# Levinson's theorem in one dimension, and a slab waveguide at cutoff

## Premises and conventions

I study

$$-\psi''+U(x)\,\psi=k^2\psi \tag{1}$$

on the whole line, with $\psi$ and $\psi'$ continuous. I take $U$ real, even, bounded, piecewise continuous and zero for $|x|>a$. Since $U$ is even, I treat even and odd solutions as separate channels, labelled $e$ and $o$. For $k>0$ and $|x|>a$ I define the phase shifts by

$$\psi_e\propto\cos(k|x|+\delta_e),\qquad \psi_o\propto\operatorname{sgn}(x)\,\sin(k|x|+\delta_o). \tag{2}$$

This fixes each phase modulo $\pi$. I choose the branch that is continuous in $k$ and has $\delta(\infty)=0$; Step 2 shows that it exists. By $\delta(0)$ I mean the limit $k\to0^+$.

A *bound state* is a nonzero square-integrable solution, and $N_e$, $N_o$ count these in the two channels. A *half-bound state* is a nonzero bounded solution at $k=0$. It is a nonzero constant on each side outside the well, so it is not counted in $N_e$ or $N_o$. My Wronskian is $W[f,g]=fg'-f'g$, which is independent of $x$ for two solutions of (1) at the same $k^2$.

## Step 1. The Jost functions are analytic

Let $f(k,x)$ be the solution equal to $e^{ikx}$ for $x\ge a$, and write $f=e^{ikx}m$. Variation of constants gives, for $0\le x\le a$,

$$m(x)=1+\int_x^a D(k,y-x)\,U(y)\,m(y)\,dy,\qquad D(k,s)=\frac{e^{2iks}-1}{2ik}.$$

The kernel is entire in $k$. Put $Q=\int_0^a|U|\,dx$. If $|D|\le K$, the $j$th term of the iteration is bounded by $(KQ)^j/j!$, because its integration variables are ordered. The series therefore converges uniformly on compact sets of $k$, and $m$ is entire in $k$. So is

$$m'(x)=-\int_x^a e^{2ik(y-x)}\,U(y)\,m(y)\,dy .$$

For $\operatorname{Im}k\ge0$ I may take $K=1/|k|$, which gives

$$|m-1|\le e^{Q/|k|}-1,\qquad |m'|\le Q\,e^{Q/|k|}.$$

I define the Jost functions

$$F_o(k)=f(k,0)=m(0),\qquad F_e(k)=\frac{f'(k,0)}{ik}=m(0)+\frac{m'(0)}{ik}. \tag{3}$$

Thus $F_o$ is entire, and $F_e$ is analytic apart from a possible simple pole at $k=0$. By the two bounds, both tend to 1 uniformly as $|k|\to\infty$ in the closed upper half-plane.

## Step 2. Their phases are the phase shifts

Let $\varphi_e$ and $\varphi_o$ solve (1) with $(\varphi,\varphi')=(1,0)$ and $(0,1)$ at the origin. Evaluating the first Wronskian at $x=a$ and the other two at $x=0$, I find

$$W[f(k),f(-k)]=-2ik,\qquad W[f,\varphi_e]=-ikF_e,\qquad W[f,\varphi_o]=F_o .$$

For $k\ne0$ these fix the expansions in $f(\pm k,x)$:

$$\varphi_e=\frac{F_e(-k)f(k,x)+F_e(k)f(-k,x)}{2},\qquad \varphi_o=\frac{F_o(-k)f(k,x)-F_o(k)f(-k,x)}{2ik}.$$

For real $k$, the reality of $U$ gives $F(-k)=F(k)^*$ in each channel. A real zero $k\neq0$ of $F$ would then make $\varphi$ vanish identically, against its initial data, so there is none. I can therefore write $F=|F|e^{-i\delta}$ for $k>0$, with $\delta$ continuous and, since $F\to1$, with $\delta(\infty)=0$. For $x>a$ the expansions become $|F_e|\cos(kx+\delta_e)$ and $|F_o|\sin(kx+\delta_o)/k$, in agreement with (2). The S-matrix eigenvalue of each channel is

$$S(k)=e^{2i\delta(k)}=\frac{F(-k)}{F(k)}. \tag{4}$$

## Step 3. Zeros in the upper half-plane are bound states

For $\operatorname{Im}k>0$, $f$ decays as $x\to\infty$. If $F_o=0$ its odd extension is a bound state, and if $F_e=0$ its even extension is one. The operator in (1) is self-adjoint, so $k^2$ is real and $k=i\kappa$ with $\kappa>0$. Conversely, a bound state of definite parity must decay outside the well, so it is a multiple of $f(i\kappa,x)$ for $x\ge0$ and gives a zero of its channel's $F$.

To find the multiplicity I denote $\partial_k$ by a dot. Differentiating (1) gives $\dot f''=(U-k^2)\dot f-2kf$, hence $W[f,\dot f]'=-2kf^2$. Integration over the half-line yields

$$\left(f\dot f'-f'\dot f\right)_{x=0}=2k\int_0^\infty f^2\,dx .$$

At $k=i\kappa$ the function $f$ is real, so the right side is nonzero. Then $f(k,0)=0$ forces $\dot f(k,0)\ne0$, and $f'(k,0)=0$ forces $\dot f'(k,0)\ne0$. Every zero is simple, and the zeros of $F_e$ and $F_o$ number $N_e$ and $N_o$.

## Step 4. Behaviour at threshold

The real function $f_0(x)=f(0,x)$ equals 1 for $x\ge a$. I put $A=f_0(0)$ and $B=f_0'(0)$. Any bounded solution at $k=0$ is a multiple of $f_0$ on $x\ge0$. Hence an odd half-bound state exists if and only if $A=0$, and an even one if and only if $B=0$. Since $f_0$ is not identically zero, $A$ and $B$ cannot both vanish: at most one channel is half-bound. I call the well *generic* if $AB\ne0$.

The function $g(x)=\dot f(0,x)$ also solves (1) at $k=0$, because the source term $-2kf$ vanishes there. It equals $ix$ for $x\ge a$, so $W[f_0,g]=i$, that is,

$$A\,g'(0)-B\,g(0)=i .$$

If $A=0$, this gives $g(0)=-i/B$. If $B=0$, it gives $g'(0)=i/A$. I insert $f(k,0)=A+kg(0)+O(k^2)$ and $f'(k,0)=B+kg'(0)+O(k^2)$ into (3) and obtain

$$F(k)=C\,k^{\nu}\,[1+O(k)],\qquad C\ne0, \tag{5}$$

with these leading terms:

| Channel | Half-bound state in this channel | $Ck^\nu$ | $\nu$ |
|---|---|---|---|
| even | no | $B/(ik)$ | $-1$ |
| even | yes | $1/A$ | $0$ |
| odd | no | $A$ | $0$ |
| odd | yes | $-ik/B$ | $1$ |

By (5), zeros cannot accumulate at the origin. They also stay away from infinity and from the rest of the real axis, so $N_e$ and $N_o$ are finite.

## Step 5. Counting the zeros

I apply the argument principle to $F$ on a counterclockwise contour. It runs along the real axis from $-R$ to $-\epsilon$, over the origin on a small semicircle, on from $\epsilon$ to $R$, and back along a large semicircle in the upper half-plane. As $\epsilon\to0$ and $R\to\infty$, the changes of $\arg F$ are as follows.

- The positive axis gives $-[\delta(\infty)-\delta(0)]=\delta(0)$.
- The negative axis gives another $\delta(0)$, because $F(-k)=F(k)^*$ and $|k|$ is traversed in the opposite sense.
- The small semicircle gives $-\nu\pi$ by (5), since $\arg k$ falls from $\pi$ to 0.
- The large semicircle gives zero, since $F\to1$.

The sum is $2\pi N$, so

$$\delta(0)=\pi\left(N+\frac{\nu}{2}\right).$$

Let $\sigma_e$ or $\sigma_o$ be 1 if that channel has a half-bound state and 0 otherwise. The table gives $\nu_e=\sigma_e-1$ and $\nu_o=\sigma_o$, and I arrive at **Levinson's theorem** for the wells specified under (1):

$$\boxed{\;\delta_e(0)=\pi\left(N_e-\frac12+\frac{\sigma_e}{2}\right),\qquad \delta_o(0)=\pi\left(N_o+\frac{\sigma_o}{2}\right)\;} \tag{6}$$

The term $-1/2$ comes from the pole of $F_e$ at threshold, which an even half-bound state removes.

## Step 6. Transmission at threshold

With the amplitudes shown in (2), the combination $e^{i\delta_e}\psi_e+ie^{i\delta_o}\psi_o$ equals $e^{ikx}+re^{-ikx}$ for $x<-a$ and $te^{ikx}$ for $x>a$, where

$$t=\frac{S_e+S_o}{2},\qquad r=\frac{S_e-S_o}{2},\qquad T=|t|^2=\cos^2(\delta_e-\delta_o).$$

For a generic well, (6) makes $\delta_e(0)-\delta_o(0)$ an odd multiple of $\pi/2$, so $T(0)=0$. A half-bound state in either channel makes it a multiple of $\pi$, so $T(0)=1$.

To get the approach to threshold I evaluate $W[f(k),f(-k)]=-2ik$ at the origin, where it reads $F_e(-k)F_o(k)+F_o(-k)F_e(k)=2$. With (4) this gives

$$t=\frac{1}{F_eF_o}, \tag{7}$$

and for a generic well $T=k^2/(AB)^2$ to leading order in $k$.

## Step 7. The TE modes of a slab

I take a lossless, isotropic, nonmagnetic slab of index $n_1$ and thickness $d=2a$ in an unbounded cladding of index $n_2<n_1$. The vacuum wavelength $\lambda$ is fixed, and $k_0=2\pi/\lambda$. For a TE field $E_y=\psi(x)e^{i(\beta z-\omega t)}$, Maxwell's equations give $\psi''+(k_0^2n^2-\beta^2)\psi=0$. Continuity of $E_y$ and $H_z$ makes $\psi$ and $\psi'$ continuous. This is (1) with

$$k^2=k_0^2n_2^2-\beta^2,\qquad U=-U_0=-k_0^2(n_1^2-n_2^2)\quad\text{for }|x|<a .$$

Guided modes are the bound states. A plane wave meeting the slab at grazing angle $\theta$, measured from the slab plane, has $k=k_0n_2\sin\theta$, and $T$ is its power transmittance. Values $k>k_0n_2$ have imaginary $\beta$; I keep them to fix the branch of $\delta$.

Put $q=\sqrt{k^2+U_0}$ and $V=a\sqrt{U_0}$. Inside the core,

$$f=e^{ika}\left[\cos q(x-a)+\frac{ik}{q}\sin q(x-a)\right],$$

so (3) gives

$$F=e^{ika}\,(\cos qa-i\rho\sin qa),\qquad \rho_e=\frac qk,\quad \rho_o=\frac kq . \tag{8}$$

I first count the modes directly. At $k=i\kappa$, with $\kappa^2<U_0$ because $U\ge-U_0$, the zeros of (8) obey $\kappa=q\tan qa$ (even) or $\kappa=-q\cot qa$ (odd). With $u=qa$ both become

$$u-\arccos(u/V)=p\,\frac{\pi}{2},$$

where the integer $p$ has the parity of the mode. The left side rises monotonically from $-\pi/2$ to $V$ on $0<u<V$. The mode $\mathrm{TE}_p$, $p=0,1,2,\dots$, is therefore guided if and only if $V>p\pi/2$. Since $A=\cos V$ and $B=\sqrt{U_0}\,\sin V$, each cutoff $V=p\pi/2$ with $p\ge1$ is a half-bound state of the parity of $p$.

Next I find the phases without using (6). The number $(\cos qa+i\rho\sin qa)e^{-iqa}$ has a positive real part for $k>0$. The continuous branch that vanishes at infinity is thus

$$\delta=(q-k)a+\arctan\frac{(\rho-1)\sin qa\,\cos qa}{\cos^2qa+\rho\sin^2qa}, \tag{9}$$

with the principal arctangent. Finally, (7) and (8) give

$$\frac1T=1+\frac{U_0^2\sin^2 2qa}{4k^2q^2}. \tag{10}$$

Away from cutoff, $T=4k^2/(U_0\sin^22V)$ to leading order. At cutoff, $2qa=p\pi+k^2a^2/V+O(k^4)$, so $1-T=(ka)^2/4$ to leading order.

## Numerical illustration

I model a Si₃N₄ core in an oxide cladding by the assumed indices $n_1$ = 2.0 and $n_2$ = 1.45, at $\lambda$ = 1550 nm. The results belong to this model. The $\mathrm{TE}_1$ cutoff, $V=\pi/2$, lies at

$$d_c=\frac{\lambda}{2\sqrt{n_1^2-n_2^2}},$$

which is 562.6 nm. I compare this thickness with a thinner and a thicker slab, at the grazing angles $\theta_1$ = 0.01 rad and $\theta_2$ = 0.001 rad.

| | Below cutoff | At cutoff | Above cutoff |
|---|---|---|---|
| $d$ (nm) | 500 | 562.6 | 620 |
| $V/\pi$ | 0.444 | 1/2 | 0.551 |
| $N_e,\ N_o$ | 1, 0 | 1, 0 | 1, 1 |
| $\sigma_e,\ \sigma_o$ | 0, 0 | 0, 1 | 0, 0 |
| $\delta_e(0)/\pi$ from (6) | 1/2 | 1/2 | 1/2 |
| $\delta_e/\pi$ at $\theta_2$ from (9) | 0.4995 | 0.4995 | 0.4995 |
| $\delta_o(0)/\pi$ from (6) | 0 | 1/2 | 1 |
| $\delta_o/\pi$ at $\theta_2$ from (9) | 0.0014 | 0.4997 | 0.9973 |
| $T$ at $\theta_1$ from (10) | 0.00377 | 0.9999317 | 0.00444 |
| $T$ at $\theta_2$ from (10) | 3.78 × 10⁻⁵ | 0.9999993 | 4.47 × 10⁻⁵ |

Going from $\theta_1$ to $\theta_2$ divides $T$ by 99.7 for the thin slab and by 99.5 for the thick one; the leading $k^2$ law gives 100.0. At cutoff and $\theta_2$, I find $1-T$ = 6.83 × 10⁻⁷, and the leading term $(ka)^2/4$ is 6.83 × 10⁻⁷.

As the thickness passes through $d_c$, the odd threshold phase steps from 0 through $\pi/2$ to $\pi$, and $\mathrm{TE}_1$ becomes guided. The slabs on either side reflect totally in the grazing limit, while the slab at cutoff transmits totally.

The phase shift $\delta/\pi$ from (9) is plotted against $ka$ for the odd channel at $d$ = 500, 562.6 and 620 nm and for the even channel at $d_c$, with $n_1$, $n_2$ and $\lambda$ fixed and the range $k>k_0n_2$ included. The three odd phases vanish together at large $ka$, but toward threshold they separate and approach 0, $\pi/2$ and $\pi$, as (6) requires. The even phase also tends to $\pi/2$, the value for one bound state and no half-bound state in that channel.

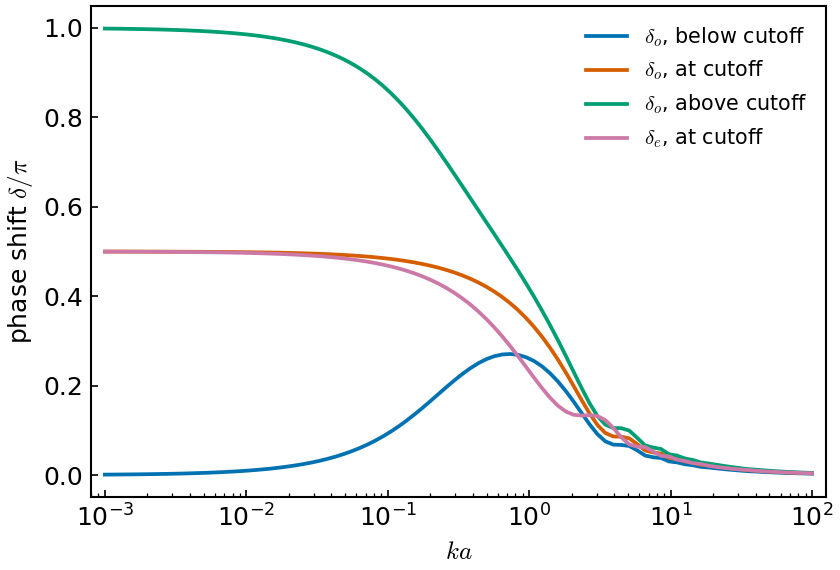

